# Dense-line resolution limit: the uniform-backscatter assumption

The minimum period of a dense grating can be derived with one backscatter level for the whole pattern. This page removes that assumption. At the border of a wide grating the background falls to half its interior value, and the period that prints everywhere with one dose becomes longer. In a narrow grating the correction can change sign.

## Conventions

- Exposed lines and unexposed spaces both have width $P/2$. The resist is positive, so lines must clear and spaces must stay.
- The deposited dose is the written pattern convolved with two normalised Gaussians, weighted $1/(1+b)$ and $b/(1+b)$. The first has standard deviation $s$ (the blur), the second $\sigma_b$ (the backscatter range). The backscatter ratio is $b$.
- The premises are $P\ll\sigma_b$, lines long compared with $\sigma_b$, and a blurred pattern described by its mean and its fundamental.
- The remaining thickness falls linearly with $\log_{10}$ of dose, from full at $D_0$ to zero at $D_c$. The contrast is $\gamma=1/\log_{10}(D_c/D_0)$.
- The whole grating gets one incident line dose $Q$ and one development.

## The uniform result

The written pattern has mean $1/2$ and fundamental amplitude $2/\pi$. The blur multiplies the fundamental by

$$q=e^{-2\pi^2s^2/P^2}.$$

Because $P\ll\sigma_b$, the backscatter keeps the mean alone. With $a=4q/\pi$, the doses at the line and space centres are

$$D_{\rm line}=\frac{Q}{2(1+b)}\,(1+a+b),\qquad D_{\rm space}=\frac{Q}{2(1+b)}\,(1-a+b).$$

Lines clear and spaces stay if $D_{\rm line}\ge D_c$ and $D_{\rm space}\le D_0$. A suitable $Q$ exists when the ratio of the two doses is at least $r=D_c/D_0=10^{1/\gamma}$. In terms of modulation this reads

$$M=\frac{a}{1+b}\ \ge\ m,\qquad m=\frac{r-1}{r+1}.$$

Equality gives $q_0=\pi m(1+b)/4$. For $q_0<1$ the minimum period is

$$P_0=\pi s\sqrt{\frac{2}{L_0}},\qquad L_0=\ln\frac{4}{\pi m(1+b)}.$$

## Where the assumption enters

The same $b$ stands in both dose expressions. This says that every line and every space sits on the full background $b$, that of a grating without borders.

Now let the grating fill the half-plane $x>0$, with its lines parallel to the border. Place $x=0$ a quarter period outside the first line, so that the grating consists of whole periods. At depth $x$ the background is $b\,u(x)$ instead of $b$, with

$$u(x)=\frac12\left[1+\operatorname{erf}\frac{x}{\sqrt2\,\sigma_b}\right]=1-\delta(x),\qquad \delta(x)=\frac12\operatorname{erfc}\frac{x}{\sqrt2\,\sigma_b}.$$

The deficit $\delta$ is $1/2$ at the border and tends to zero deep inside.

### A tempting wrong turn

One could insert the local background into the modulation and write $M(x)=a/(1+b\,u)$. This is larger at the border than inside, so the border would seem to allow a shorter period. But that test compares a line with the space next to it, and it lets $Q$ be chosen afresh at each depth. With one $Q$, every line must reach $D_c$ while every space stays below $D_0$. The comparison therefore has to be made between the weakest line and the strongest space, wherever they are.

## Deriving the correction

Since $u$ rises with depth, the weakest line is the outermost one that has to print. Call its deficit $\delta$. The strongest space lies deep inside, where $u=1$. The condition becomes

$$\frac{1+a+b(1-\delta)}{1-a+b}\ \ge\ r=\frac{1+m}{1-m}.$$

Cross-multiply at equality and collect the terms in $a$:

$$2a=(1+m)(1+b)-(1-m)(1+b)+(1-m)\,b\,\delta .$$

Hence

$$a=m(1+b)+\frac{(1-m)\,b\,\delta}{2}.$$

The first term is the uniform result. The second is the extra modulation that pays for the uneven background. Relative to the first term it is

$$\varepsilon=\frac{(1-m)\,b\,\delta}{2m(1+b)},$$

so $q=q_0(1+\varepsilon)$ and $\ln(1/q)=L_0-\ln(1+\varepsilon)$. The corrected minimum period, for $q<1$, is

$$P=\pi s\sqrt{\frac{2}{L_0-\ln(1+\varepsilon)}}.$$

Expanding to first order in $\delta$ gives the first correction:

$$\boxed{\;\frac{P}{P_0}\simeq1+\frac{\varepsilon}{2L_0}=1+\frac{(1-m)\,b\,\delta}{4m(1+b)L_0}\;}$$

It is positive, proportional to the deficit, and vanishes for $b=0$. The factor $1/L_0$ makes it grow as the uniform limit approaches $q_0=1$.

## Size for a ZEP-type resist on gallium arsenide

The numbers below belong to a model of this setting. Its parameters are all assumed: blur $s$ = 12 nm, backscatter ratio $b$ = 1, backscatter range $\sigma_b$ = 8000 nm and contrast $\gamma$ = 5.

The contrast requires a dose ratio $r$ = 1.58, or a modulation $m$ = 0.226. With $L_0$ = 1.03 the uniform formula gives $P_0$ = 52.4 nm.

At the border $\delta=1/2$ and $\varepsilon$ = 0.427. The first correction raises the period by 20.7 %, to 63.2 nm. The formula with the logarithm gives 64.7 nm, an increase of 23.5 %. The first-order value is thus slightly too low here.

The outermost line that must print may also lie deeper in the grating:

| Depth of that line | Deficit $\delta$ | $P$, first order (nm) | $P$, with logarithm (nm) |
|---|---|---|---|
| $0$ | 1/2 | 63.2 | 64.7 |
| $\sigma_b/2$ | 0.309 | 59.1 | 59.6 |
| $\sigma_b$ | 0.159 | 55.9 | 56.0 |
| $2\sigma_b$ | 0.0228 | 52.9 | 52.9 |

### What happens if the correction is ignored

Write the grating at $P_0$ and choose $Q$ so that the interior just passes. There $a=m(1+b)$, and the interior lines receive exactly $D_c$. The border line receives the fraction

$$f=\frac{1+a+b/2}{1+a+b}$$

of it, which is 0.796 in the model. By the linear contrast curve, a fraction $\gamma\log_{10}(1/f)$ of the resist thickness remains at the centre of that line, here 0.495. The interior clears and the border line does not.

Raising $Q$ to clear the border line would push the interior spaces above $D_0$. To print the whole grating at $P_0$ with one dose, the contrast itself would have to rise to

$$\gamma'=\left[\log_{10}\frac{1+a+b/2}{1-a+b}\right]^{-1},$$

with $a$ held at its value for $P_0$. The model needs $\gamma'$ = 9.90 instead of 5.

## Using the result: sacrificial border lines

Lines near the border can be written as a margin that need not print. To find its width for a permitted relative period increase $t$, set $P=(1+t)P_0$ in the corrected formula:

$$\ln(1+\varepsilon)=L_0\left[1-\frac{1}{(1+t)^2}\right].$$

This gives $\varepsilon$, then $\delta=2m(1+b)\varepsilon/[(1-m)b]$, and finally the depth from $\delta(x)$. For $t$ = 5 % the permitted deficit is 0.118, and the margin must be 9480 nm wide, or 1.18 $\sigma_b$. Its width is set by the backscatter range, so it contains many periods.

## Narrow gratings: the sign can reverse

Let the grating be a strip of width $W$, with $P\ll W$. The background is now strongest at the centre of the strip and weakest at its two borders:

$$u_{\max}=\operatorname{erf}\frac{W}{2\sqrt2\,\sigma_b},\qquad u_{\min}=\frac12\operatorname{erf}\frac{W}{\sqrt2\,\sigma_b}.$$

The same comparison of weakest line and strongest space gives

$$a=m+\frac b2\left[(1+m)u_{\max}-(1-m)u_{\min}\right].$$

Two effects compete. A narrow strip collects less background altogether, which lowers the required $a$. The difference between centre and border raises it. The minimum period equals $P_0$ when

$$(1+m)u_{\max}-(1-m)u_{\min}=2m .$$

The ratio $b$ has dropped out, so the crossover width depends on $m$ and $\sigma_b$ alone. The left side increases steadily with $W$: its derivative with respect to $W/\sigma_b$ is

$$\frac{1}{\sqrt{2\pi}}\left[(1+m)e^{-W^2/8\sigma_b^2}-(1-m)e^{-W^2/2\sigma_b^2}\right]>0 .$$

There is therefore a single crossover. In the model it lies at $W$ = 1.94 $\sigma_b$, or 1.55 × 10⁴ nm. Narrower strips have a minimum period below $P_0$, wider ones a minimum period above it. For $W=\sigma_b$ the value is 45.8 nm, and for $W\gg\sigma_b$ it approaches the border result of 64.7 nm.

The cancellation of $b$ from the crossover condition is illustrated by plotting the minimum period of the strip against its width for three backscatter ratios, each relative to its own $P_0$, with the contrast fixed at $\gamma$ = 5. All three curves pass through $P=P_0$ at the same width, $W$ = 1.94 $\sigma_b$. A larger $b$ makes the period depart further from $P_0$ on both sides of the crossover.

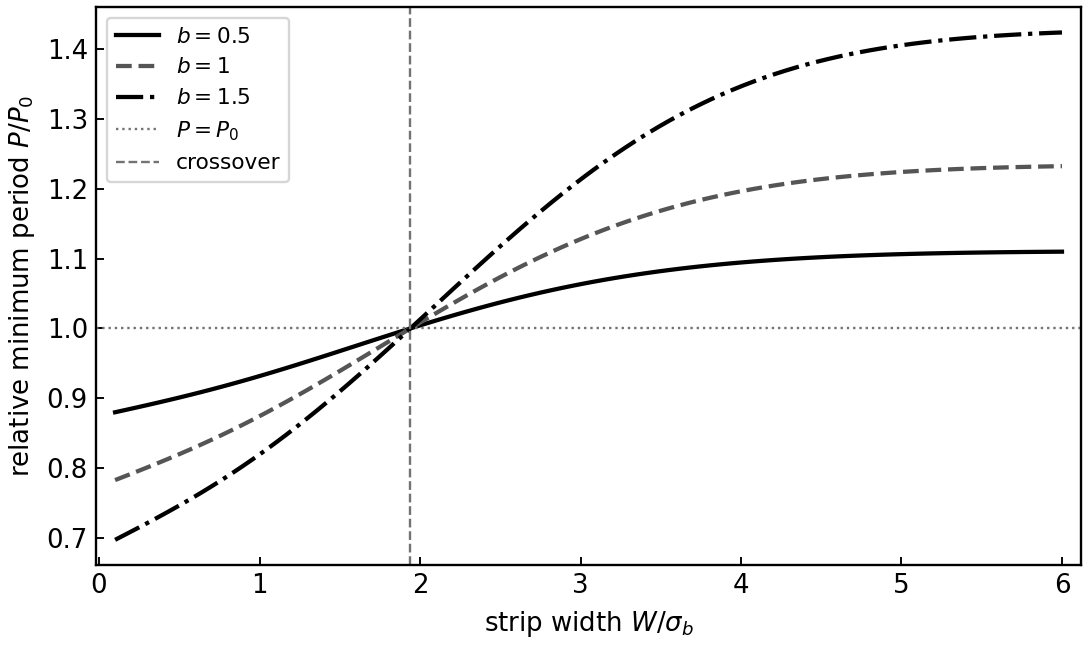

## Checking three simplifications at the corrected period

Three of the simplifications in the border result are evaluated here at $P$ = 64.7 nm.

1. **Higher harmonics.** The blur multiplies the third harmonic by $q^9$, and its written amplitude is one third of the fundamental's. The ratio of the two after blurring is $q^8/3$, which is 0.15 %.
2. **Missing neighbours.** The first line has no neighbours on its outer side. The forward dose it lacks, in units of the unblurred line dose, is below $\tfrac12\operatorname{erfc}[3P/(4\sqrt2\,s)]$ = 2.6 × 10⁻⁵.
3. **Position of the first line.** Its centre lies at depth $P/2$, not at zero. This raises $u$ above $1/2$ by about $P/(2\sqrt{2\pi}\,\sigma_b)$ = 0.0016.

As a combined check of the first two points, sum the blurred lines one by one with error functions, keeping $u=1/2$ at the border and $u=1$ inside. The ratio of the border-line dose to the interior-space dose is then 1.583, against the required 1.585.

## Summary

- The uniform formula assumes the same background under every line and space.
- With one dose and one development, the weakest line must be compared with the strongest space, even when they are far apart.
- For a wide grating the first correction is $+(1-m)b\delta/[4m(1+b)L_0]$, with $\delta=1/2$ at the border.
- In the assumed model the border raises the minimum period from 52.4 nm to 64.7 nm. A sacrificial margin reduces the increase, and a sufficiently narrow grating reverses it.